Random-dopant noise floor in tomographic spreading-resistance mapping: a self-study guide

A small contact on boron-doped silicon reads the resistance of the material close to it. That region holds a finite, random number of acceptors, so two equally doped places give different readings. This guide derives the size of that scatter and its growth as the contact shrinks. At each line marked PREDICT, stop and commit to an answer before reading on.

Part 1. Premises and conventions

The contact sits at the centre of the flat end face of a nanowire whose radius is much larger than the contact radius a. Tomographic mapping removes material slice by slice and repeats the measurement on each fresh face. Every reading is described by the same model:

(P1) The contact is a hemisphere of radius a, embedded in the face and centred on it. It is an equipotential and adds no interface resistance. The silicon occupies the half-space outside it, r > a, where r is the distance from the centre.

(P2) The flat face passes no current. The return electrode is a grounded hemisphere of radius B. The limit B → ∞ is taken first; Part 8 restores a finite B.

(P3) Conduction is ohmic, with local conductivity σ = qμp. Here q is the elementary charge, μ is a constant mobility and p is the local hole density.

(P4) Acceptors are placed independently with mean density n, so the counts in disjoint cells are independent Poisson variables. Each acceptor supplies one hole, and the hole density in a cell equals the acceptor count divided by the cell volume.

(P5) The relative density fluctuation in each cell is small, and R is expanded to first order in it.

Write σ = σ₀(1 + η), with σ₀ = qμn and ρ₀ = 1/σ₀. The quantity sought is

S = Var(δR)/R₀²,

where R₀ is the resistance at η = 0 and δR is the first-order change. The variance runs over dopant arrangements. The relative noise is s = √S.

Part 2. The uniform half-space

PREDICT: How does the current density fall with distance, and which material dominates the resistance?

For uniform conductivity the potential depends on r alone. The same current I crosses every hemisphere, of area 2πr², so

J₀ = I/(2πr²), directed outward.   (1)

The field is ρ₀J₀. Integrating it from the contact outward gives the voltage, and division by I gives

R₀ = ∫ₐ^∞ ρ₀ dr/(2πr²) = ρ₀/(2πa).   (2)

The part between a and b contributes the fraction 1 − a/b. Half of the resistance therefore arises inside r = 2a. Take this radius, ℓ = 2a, as the resolution length of the map. Finer resolution then means a proportionally smaller contact.

Part 3. How a small conductivity change alters R

The fluctuation η varies in all three directions, so the disturbed current need not be radial. An integral identity avoids solving for it.

Let J be the disturbed current density and φ the disturbed potential, with the same total current I. Let J₀ and φ₀ be the uniform ones. On the contact φ = RI and φ₀ = R₀I; on the return electrode both vanish. During this step B is finite, and R₀ denotes the uniform resistance for that B.

Consider ∫ J₀·E dV, with E = −∇φ. Since ∇·J₀ = 0,

J₀·∇φ = ∇·(φJ₀).

The divergence theorem turns the volume integral into −∮ φ J₀·n̂ dS, where n̂ points out of the silicon. The flat face contributes nothing because no current crosses it. The return electrode contributes nothing because φ = 0 there. On the contact n̂ points towards the centre, so J₀·n̂ integrates to −I. Hence

∫ J₀·E dV = RI².

If σ jumps between cells, φ and the normal current remain continuous, so the internal surface terms cancel. Exchanging the roles of the two solutions gives

∫ J·E₀ dV = R₀I².

Subtract, using E = ρJ and E₀ = ρ₀J₀:

(R − R₀)I² = ∫ (ρ − ρ₀) J₀·J dV.   (3)

No expansion in η has been made up to this point.

PREDICT: The right side still contains the unknown J. What may replace it at first order?

The factor ρ − ρ₀ is already first order in η:

ρ − ρ₀ = ρ₀[1/(1 + η) − 1] = −ρ₀η + terms of order η².

The difference J − J₀ vanishes with η, so its product with ρ − ρ₀ is of second order. At first order J may be replaced by J₀:

δR = −ρ₀ ∫ η (J₀/I)² dV = −ρ₀ ∫ η/(4π²r⁴) dV.   (4)

Now let B → ∞ and divide by R₀ = ρ₀/(2πa):

δR/R₀ = −∫ g η dV, with g(r) = a/(2πr⁴).   (5)

The minus sign says that extra holes lower the resistance. The weight g is normalised:

∫ g dV = ∫ₐ^∞ [a/(2πr⁴)] 2πr² dr = a ∫ₐ^∞ dr/r² = 1.

A uniform small change η thus gives δR/R₀ = −η, as R ∝ 1/σ requires.

Part 4. Two checks against solvable cases

Check A, shells in series. Let σ be σ₀(1 + η) between r = b and r = c, and σ₀ elsewhere. The field stays radial, and the resistance of that shell becomes

(ρ₀/2π)(1/b − 1/c)/(1 + η).

Its derivative at η = 0 is −(ρ₀/2π)(1/b − 1/c). Formula (5) gives −R₀a(1/b − 1/c), which is the same quantity.

PREDICT: Check A varies σ with distance. What happens if σ varies with direction instead?

Check B, sectors in parallel. Let σ = σ₀(1 + t cos²θ), where θ is the angle from the inward normal and t is a small number. Try φ = Va/r. The current density is radial and equals σVa/r². Since r²J does not depend on r, its divergence vanishes. No current crosses the flat face, so all conditions are met. Integrating over the hemisphere of directions gives

I = Va ∫ σ dΩ = 2πaσ₀V(1 + t/3),

because cos²θ averages to 1/3 over the hemisphere. Thus R = R₀/(1 + t/3), with first-order change −R₀t/3. Formula (5) gives the same result, since g depends on r alone and integrates to 1.

Part 5. Dividing the silicon into cells

The Poisson premise concerns counts, so the half-space is now divided into cells. Choose a ratio λ > 1 and draw hemispheres at r = a, aλ, aλ², and so on. Divide each shell into M sectors of equal solid angle 2π/M. A cell in shell j, with j = 0, 1, 2, …, has volume

v_j = (2π/M) a³λ^(3j)(λ³ − 1)/3.   (6)

Its acceptor count N has mean nv_j. A Poisson variable has variance equal to its mean, so the relative fluctuation η = (N − nv_j)/(nv_j) satisfies

⟨η⟩ = 0,  ⟨η²⟩ = nv_j/(nv_j)² = 1/(nv_j).   (7)

Since η is constant within a cell, (5) becomes a sum over cells. The weight of one cell is

w_j = (1/M) ∫ (a/r²) dr, from aλ^j to aλ^(j+1),
w_j = (1 − 1/λ)λ^(−j)/M.   (8)

PREDICT: The variance of the sum contains products of fluctuations from pairs of cells. Which products survive?

Counts in different cells are independent and each η has zero mean, so the average of a product from two different cells is zero. The squares remain. With M equal cells in each shell,

S(λ) = Σ_j M w_j²/(nv_j).   (9)

Insert (6) and (8). The term for shell j is

3(1 − 1/λ)²λ^(−5j)/[2πna³(λ³ − 1)].

The number of sectors M has cancelled. The weight is the same for all sectors of a shell, so finer angular division leaves the first-order variance unchanged.

The remaining sum is geometric, with Σ_j λ^(−5j) = 1/(1 − λ^(−5)). Therefore

S(λ) = 3(1 − 1/λ)²/[2πna³(λ³ − 1)(1 − λ^(−5))].

Separate the factor 1/(10πna³), multiply numerator and denominator by λ⁵, and cancel (λ − 1)²:

S(λ) = C(λ)/(10πna³),   (10)
C(λ) = 15λ³/[(1 + λ + λ²)(1 + λ + λ² + λ³ + λ⁴)].

Part 6. The continuum limit and the result

PREDICT: Does averaging over finite cells raise or lower the calculated variance?

It lowers it. The inequality of arithmetic and geometric means gives 1 + λ + λ² ≥ 3λ and 1 + λ + λ² + λ³ + λ⁴ ≥ 5λ². The denominator of C is therefore at least 15λ³, so C ≤ 1. Equality holds at λ = 1. As the shells become thin, C → 1 and

S = 1/(10πna³).   (11)

The same limit can be taken directly. Small cells with independent Poisson counts give

S = (1/n) ∫ g² dV
  = (1/n) ∫ₐ^∞ [a²/(4π²r⁸)] 2πr² dr
  = [a²/(2πn)] ∫ₐ^∞ dr/r⁶
  = [a²/(2πn)] · 1/(5a⁵)
  = 1/(10πna³).

The relative noise is the square root:

s = δR_rms/R₀ = 1/√(10πna³).   (12)

At fixed n it grows as a^(−3/2), and in terms of the resolution length as ℓ^(−3/2). The variance grows as a^(−3).

One point needs care. Thin cells make C approach 1, but (P5) asks for many acceptors in each cell. Can both demands be met?

PREDICT: Which dimensionless number must be large?

The smallest cells lie next to the contact, since v_j grows with j. Set λ = 1 + ε and let M grow as 1/ε², so that cells shrink in angle as well as in radius. The mean count nv₀ then scales as na³ε³. Choose ε = (na³)^(−1/6). As na³ → ∞, ε tends to zero while nv₀ grows as (na³)^(1/2). By (7), the rms fluctuation in each cell tends to zero. Both demands are compatible for large na³, and this is the regime in which (11) has been derived.

Part 7. Reading the result

PREDICT: Suppose a probe simply counted the acceptors in a volume V, with equal weight for each. Which V would give the noise in (12)?

Such a count has relative variance 1/(nV). Comparison with (11) gives

V_eff = 10πa³.   (13)

This is 15 times the volume 2πa³/3 of the contact hemisphere. The noise equals that of counting nV_eff acceptors with equal weight.

PREDICT: Half of the mean resistance comes from inside r = 2a. Does half of the variance come from there too?

No. The variance integral contains r^(−6), so the part between a and b supplies the fraction 1 − (a/b)⁵. For b = 2a this is 31/32. The variance is more concentrated near the contact than the resistance, because g enters it squared.

Next, translate resistance into doping. The map assigns to each reading R an apparent density

n_app = 1/(2πaqμR).

To first order its relative change is −δR/R₀. Its relative noise is therefore the same s.

PREDICT: Would repeated readings at the same place, averaged together, reduce this noise?

In this model they would not. For a fixed arrangement of acceptors R is a fixed number, so each repetition returns the same value. The scatter appears between different places or different slices. In this sense s is a noise floor for a single-position reading.

Finally, solve (12) for the contact radius. To keep the relative noise at or below a chosen tolerance τ, the radius must satisfy

a ≥ a_min = (10πnτ²)^(−1/3).   (14)

A tolerance half as large requires a radius 2^(2/3) times as large, because the effective number of acceptors must rise fourfold.

Part 8. A finite return electrode

The nanowire has a finite radius. To represent it, place the grounded hemisphere of (P2) at B equal to the wire radius, and treat the wire beyond it as part of the return electrode. The integrals now stop at B.

PREDICT: Does this cut-off raise or lower the relative noise?

The mean resistance becomes R₀(1 − a/B), with R₀ from (2). The absolute variance keeps the fraction 1 − (a/B)⁵. The relative noise is thus multiplied by

K = √[1 − (a/B)⁵]/(1 − a/B).   (15)

For 0 < a/B < 1, the quantity 1 − (a/B)⁵ exceeds 1 − a/B. Its square root exceeds it as well, since it lies below 1. Hence K > 1: the cut-off removes proportionally more of the mean than of the fluctuation. As B/a → ∞, K → 1 and (12) returns.

Part 9. Numerical illustration: a boron-doped silicon nanowire

Take a wire of radius 400 nm with mean acceptor density n = 10²⁰ cm⁻³ and a contact of radius a = 20 nm. The hole mobility is an assumed model parameter, μ = 50 cm²/(V s). It sets the resistance in ohms and cancels from the relative noise.

Step 1, the size of the sample. The controlling number is na³ = 800. The effective volume (13) holds nV_eff = 2.51 × 10⁴ acceptors.

PREDICT: Estimate the relative noise from that number before reading the next line.

Step 2, the noise. One over the square root of nV_eff gives

s = 0.631 %.

Step 3, the resistance. Equation (2) gives R₀ = 99.3 Ω, so the rms scatter between equally doped places is 0.627 Ω.

Step 4, the cells. Choose λ = 1.3 and M = 20. The cells next to the contact then hold 100 acceptors on average, with an rms relative fluctuation of 9.99 %. The cell factor is C = 0.913. This division shows the two demands of Part 6 side by side: the fluctuation per cell and the departure of C from 1.

Step 5, the wire radius. Equation (15) gives K = 1.053. With the return hemisphere at the wire radius, the relative noise becomes 0.664 %.

PREDICT: Now reduce the contact radius to 10 nm at the same doping. By what factor does the half-space noise rise?

Step 6, finer resolution. The resolution length falls from 40 nm to 20 nm. Equation (12) gives s = 1.78 %, larger by the factor 2.83, which is 2^(3/2).

Step 7, the design question. For a tolerance of τ = 1 % at this doping, (14) gives a_min = 14.7 nm, or a resolution length of 29.4 nm. In this half-space model, a smaller contact puts the random-dopant noise of a single-position reading above the chosen tolerance.

How small may the contact be before the random-dopant noise exceeds the tolerance? The plot shows the half-space noise (12) against the contact radius for n = 5 × 10¹⁹, 10²⁰ and 2 × 10²⁰ cm⁻³, with the tolerance held at τ = 1 %. Each curve rises as the contact shrinks and meets the tolerance at its own a_min, which falls from 18.5 nm at the lowest of these densities to 11.7 nm at the highest.

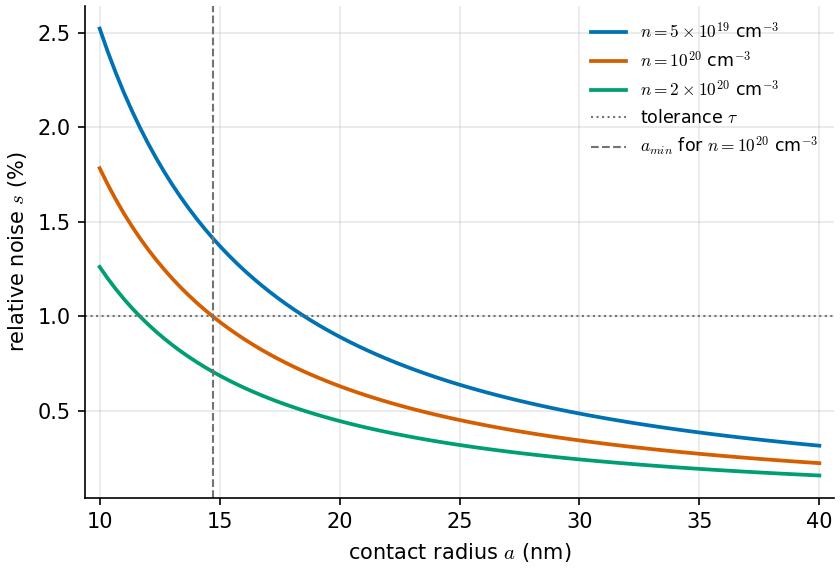

